# Sequential updating: balance without detailed balance and the Gauss–Seidel rate

**Conventions.** On a finite state space with target probabilities $\pi(x)>0$, a kernel $P(x,y)$ is the probability of a step from $x$ to $y$. Distributions are row vectors, so $P_1P_2$ applies $P_1$ first. *Balance* means $\pi P=\pi$. *Detailed balance* means that the flux $\pi(x)P(x,y)$ is symmetric in $x$ and $y$. For continuous variables, sums become integrals. A *sweep* $S=P_1\cdots P_n$ updates each of $n$ sites once, with fresh random numbers, and *typewriter order* is $1,2,\dots,n$.

## Beside "its reversal is the opposite order": a premise is needed

**Problem 1.** Let each $P_i$ satisfy balance. Show that $S$ does, and find the kernel that runs the stationary chain backwards.

**Solution.** The factors drop out one at a time: $\pi P_1P_2\cdots P_n=\pi P_2\cdots P_n=\dots=\pi$.

By Bayes' rule, the previous state of a stationary chain, given the present state $x$, has the distribution $P^*(x,y)=\pi(y)P(y,x)/\pi(x)$. With $\Pi=\operatorname{diag}\pi$ this reads $P^*=\Pi^{-1}P^T\Pi$, and detailed balance is $P^*=P$. Transposition reverses a product, so inserting $\Pi\Pi^{-1}$ between the factors gives

$$S^*=P_n^*\cdots P_1^*.\tag{1}$$

If each factor satisfies detailed balance, the stars drop and the reversal is the sweep in the opposite order. Under that premise, $S$ satisfies detailed balance if and only if $P_1\cdots P_n=P_n\cdots P_1$.

## Beside "detailed balance is lost": find the current

**Problem 2.** A heat-bath update redraws one variable from its conditional distribution. A Metropolis update proposes a spin flip $x\to y$ and accepts it with probability $\min\{1,\pi(y)/\pi(x)\}$. Show that both satisfy detailed balance. Then examine a heat-bath sweep of two spins $s_i=\pm1$ with $\pi\propto e^{Ks_1s_2}$.

**Solution.** Let $x$ and $y$ differ at one site. The heat-bath flux is $\pi(x)\pi(y)/w$, where $w$ is the marginal probability of the variables they share. The Metropolis flux is $\min\{\pi(x),\pi(y)\}$. Both are symmetric.

For the two spins put $t=\tanh K$, so that $\pi(s)=(1+ts_1s_2)/4$. The first spin is drawn given the old $s_2$, the second given the new $s_1'$:

$$S(s,s')=\tfrac14(1+ts_1's_2)(1+ts_1's_2').$$

The flux from $(-,+)$ to $(+,+)$ minus the opposite flux is

$$\frac{(1-t)(1+t)^2-(1+t)(1-t)^2}{16}=\frac{t(1-t^2)}{8}.$$

For finite $K\ne0$ the sweep thus preserves $\pi$ while carrying a stationary current.

## Beside "the sweep is Gauss–Seidel": keep the noise

**Problem 3.** Let $\pi(x)\propto\exp(-x^TAx/2)$, with $x$ a column vector measured from the mean. Split the symmetric positive definite precision matrix as $A=D+L+U$, with $D$ diagonal, $L$ strictly lower triangular and $U=L^T$. Write the typewriter heat-bath sweep in matrix form, and check balance and detailed balance.

**Solution.** Completing the square in $x_i$ gives a conditional Gaussian of mean $-\sum_{j\ne i}A_{ij}x_j/A_{ii}$ and variance $1/A_{ii}$. Sites $j<i$ already hold their new values, so

$$A_{ii}x_i'=-\sum_{j<i}A_{ij}x_j'-\sum_{j>i}A_{ij}x_j+\sqrt{A_{ii}}\,\xi_i,$$

with independent standard normal $\xi_i$. With $M=D+L$,

$$x'=Gx+M^{-1}D^{1/2}\xi,\qquad G=-(D+L)^{-1}U=I-M^{-1}A.\tag{2}$$

Without the noise this is the Gauss–Seidel iteration for $Ax=0$. The noise has covariance $Q=M^{-1}DM^{-T}$, where $M^{-T}$ is the transposed inverse. Since $M+M^T-A=D$,

$$GA^{-1}G^T=A^{-1}-M^{-1}(M+M^T-A)M^{-T}=A^{-1}-Q.\tag{3}$$

A centred Gaussian of covariance $A^{-1}$ is therefore mapped to itself, which is balance.

In the stationary state $(x,x')$ is jointly Gaussian, with cross covariance $\langle x'x^T\rangle=GA^{-1}=A^{-1}-M^{-1}$. Detailed balance holds if and only if this matrix is symmetric. As $M$ is triangular, that requires $L=0$: any coupling breaks detailed balance.

## Beside "converges at the spectral radius": what converges?

**Problem 4.** Find the mean $m_k$ and covariance $C_k$ after $k$ sweeps from a fixed point $x_0$. Prove that the spectral radius $r$ of $G$, the largest modulus of its eigenvalues, is below 1.

**Solution.** Equation (2) gives $m_{k+1}=Gm_k$ and $C_{k+1}=GC_kG^T+Q$, with $C_0=0$. Eliminating $Q$ by (3) and iterating,

$$m_k=G^kx_0,\qquad C_k-A^{-1}=-G^kA^{-1}(G^k)^T.$$

Gelfand's formula states that $\|G^k\|^{1/k}\to r$. Asymptotically, the worst-case error of the mean therefore changes by the factor $r$ per sweep, and that of the covariance by $r^2$. We call $r$ the *rate*; a smaller rate means faster convergence.

Using $M+M^T-A=D$ again,

$$A-G^TAG=(M^{-1}A)^TD\,(M^{-1}A),$$

which is positive definite. For an eigenvector $Gv=\lambda v$, possibly complex, this gives $(1-|\lambda|^2)\,v^\dagger Av>0$. Hence $r<1$. The state after $k$ sweeps is Gaussian and both its moments converge, so its distribution tends to $\pi$.

The opposite order has the matrix $I-M^{-T}A=A^{-1}G^TA$. This is similar to $G^T$, so both directions have the same rate.

## Beside "the rate is a square": where the square comes from

**Problem 5.** Find $r$ for two variables with correlation coefficient $\rho$. Then let the sites form two groups with no coupling inside either group, and update one whole group before the other (*checkerboard order*). Compare $r$ with the spectral radius $r_{\rm Jac}$ of the Jacobi matrix $G_{\rm Jac}=-D^{-1}(L+U)$.

**Solution.** Inverting the $2\times2$ precision matrix gives $\rho=-A_{12}/\sqrt{A_{11}A_{22}}$. Equation (2) becomes

$$G=\begin{pmatrix}0&-A_{12}/A_{11}\\0&\rho^2\end{pmatrix},\qquad r=\rho^2.$$

For two groups, write

$$A=\begin{pmatrix}D_1&B\\B^T&D_2\end{pmatrix},\qquad X=-D_1^{-1}B,\qquad Y=-D_2^{-1}B^T,$$

with $D_1$ and $D_2$ diagonal. The first group's new mean is $X$ times the second group's old mean, and the second group's new mean is $Y$ times that result. Thus

$$G=\begin{pmatrix}0&X\\0&YX\end{pmatrix},\qquad G_{\rm Jac}=\begin{pmatrix}0&X\\Y&0\end{pmatrix},\qquad G_{\rm Jac}^2=\begin{pmatrix}XY&0\\0&YX\end{pmatrix}.$$

The products $XY$ and $YX$ have the same nonzero eigenvalues, so

$$r=r_{\rm Jac}^2.\tag{4}$$

The square arises because one sweep passes through the coupling twice, once in each direction.

## Beside "for checkerboard ordering": the order matters

**Problem 6.** A Gaussian ring with even $n\ge4$ has $A_{ii}=a>2$, entries $-1$ between neighbours and zeros elsewhere. Compare the checkerboard and typewriter rates.

**Solution.** Plane waves diagonalise $G_{\rm Jac}$, with eigenvalues $(2/a)\cos(2\pi j/n)$ for $j=0,\dots,n-1$ (here $\pi$ is the circle constant). By (4), updating the odd sites and then the even ones gives $r=4/a^2$.

In typewriter order, site 1 sees two old neighbours and site $n$ sees two new ones. The equation $Gv=\lambda v$ reads

$$a\lambda v_1=v_n+v_2,\qquad a\lambda v_i=\lambda v_{i-1}+v_{i+1},\qquad a\lambda v_n=\lambda(v_{n-1}+v_1),$$

with $1<i<n$. The trial $v_i=z^i$, $\lambda=z^n$ reduces all three to

$$a=z^{-1}+z^{1-n}.$$

On $0<z\le1$ the right side falls from infinity to 2, so it has one root there, with $z<1$. The matrix $G$ has nonnegative entries and this eigenvector is positive. By the Perron–Frobenius theorem, $r=z^n$.

The inequality of arithmetic and geometric means gives $a>2z^{-n/2}$, that is, $r>4/a^2$. Typewriter order is slower on this ring. For a model with an assumed $a=$ 3 and with $n=$ 8, the rates are 0.444 for checkerboard order and 0.479 for typewriter order.

The diagonal entry $a$ is varied in the plot, with the neighbour entries held at $-1$, to compare the checkerboard rate $4/a^2$, which is the same for every even $n$, with the typewriter rate $z^n$ on rings of 4, 8 and 32 sites. All rates approach 1 as $a\to2$ and fall as $a$ grows. The typewriter curves lie above the checkerboard curve throughout, and the ratio of the two rates increases with both $a$ and $n$.

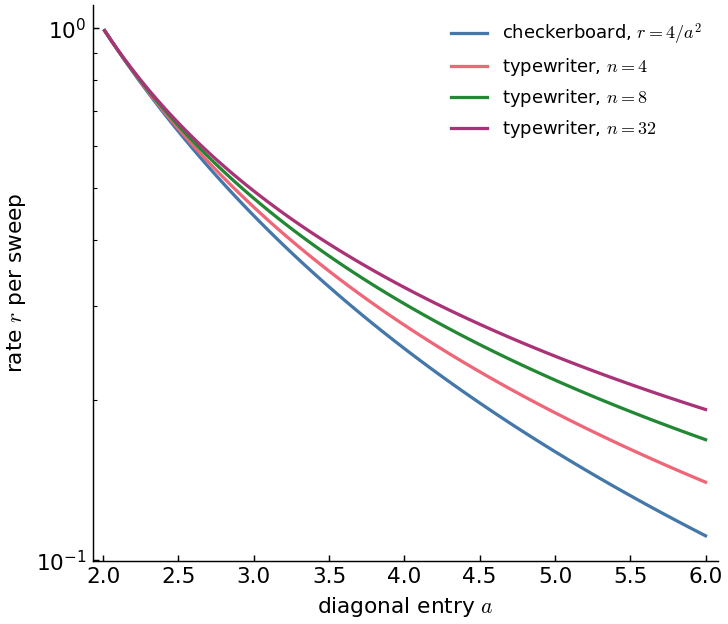

## Beside "so the sweep samples the target": balance does not give convergence

**Problem 7.** An Ising ring of $n\ge3$ spins at zero field has energy $-nJb$, where $b=n^{-1}\sum_is_is_{i+1}$ and $s_{n+1}=s_1$. With $K=J/k_BT$, its target is $\pi\propto e^{nKb}$. Apply typewriter Metropolis sweeps and measure after each sweep.

(a) Find $S$ at infinite temperature, $K=0$, and test the time average of $b$.

(b) Show that for odd $n$ a finite temperature does not make the chain irreducible.

(c) At $K=0$, attempt each flip with probability $p$ and find the rate, here the largest eigenvalue modulus of $S$ on functions of zero mean.

**Solution.** (a) The flip of spin $i$ is accepted with probability

$$\min\{1,\exp[-2Ks_i(s_{i-1}+s_{i+1})]\}.$$

At $K=0$ this is 1, so the sweep is the deterministic map $s\mapsto-s$. By Problem 1 it preserves the uniform target. The flips commute, so by (1) it even satisfies detailed balance.

Yet $S^2=I$. The states split into $2^{n-1}$ closed pairs $\{s,-s\}$, each of period 2, and $S$ has the eigenvalues $+1$ and $-1$, each $2^{n-1}$ times. The chain started from a fixed state does not converge. The bound $r<1$ of Problem 4 had a Gaussian target and heat-bath updates as premises, and neither is met here.

The observable $b$ is unchanged by $s\mapsto-s$. From the state with all spins up, each measurement returns $b=1$, with zero sample variance. Under $\pi$ the spins are independent, and a bond, or a product of two distinct bonds, contains an unpaired spin. Hence $\langle b\rangle=0$ and $\langle b^2\rangle=1/n$. For $n=$ 8, the measurements see one of 128 pairs and report 1 without scatter for a quantity of mean 0 and standard deviation 0.354.

(b) Start from $s_i=(-1)^{i+1}$. Site 1 sees the opposite neighbours $s_n=1$ and $s_2=-1$. The neighbours of an interior site were equal, and one has been flipped before its turn. The neighbours of site $n$ were opposite, and both have been flipped. Each neighbour sum therefore vanishes when it is used, and each flip is accepted. The same holds from $-s$, so this pair is closed at every $K$.

(c) Each spin now flips independently with probability $p$, so its expected value is multiplied by $1-2p$ per sweep. The $2^n$ products $f_\Lambda=\prod_{i\in\Lambda}s_i$, one for each set of sites $\Lambda$, form a basis of the functions of $s$, and

$$Sf_\Lambda=(1-2p)^{|\Lambda|}f_\Lambda.$$

The empty set gives the constant function, and the other products have zero mean. The rate is therefore

$$r=|1-2p|.$$

Balance holds for every $p$, while convergence holds for $0<p<1$. The choice $p=1/2$ is the heat-bath sweep: $S(s,s')=2^{-n}$ and $r=0$, the value that (2) also gives for uncoupled Gaussian variables. The choice $p=1$ is the typewriter Metropolis sweep, with $r=1$.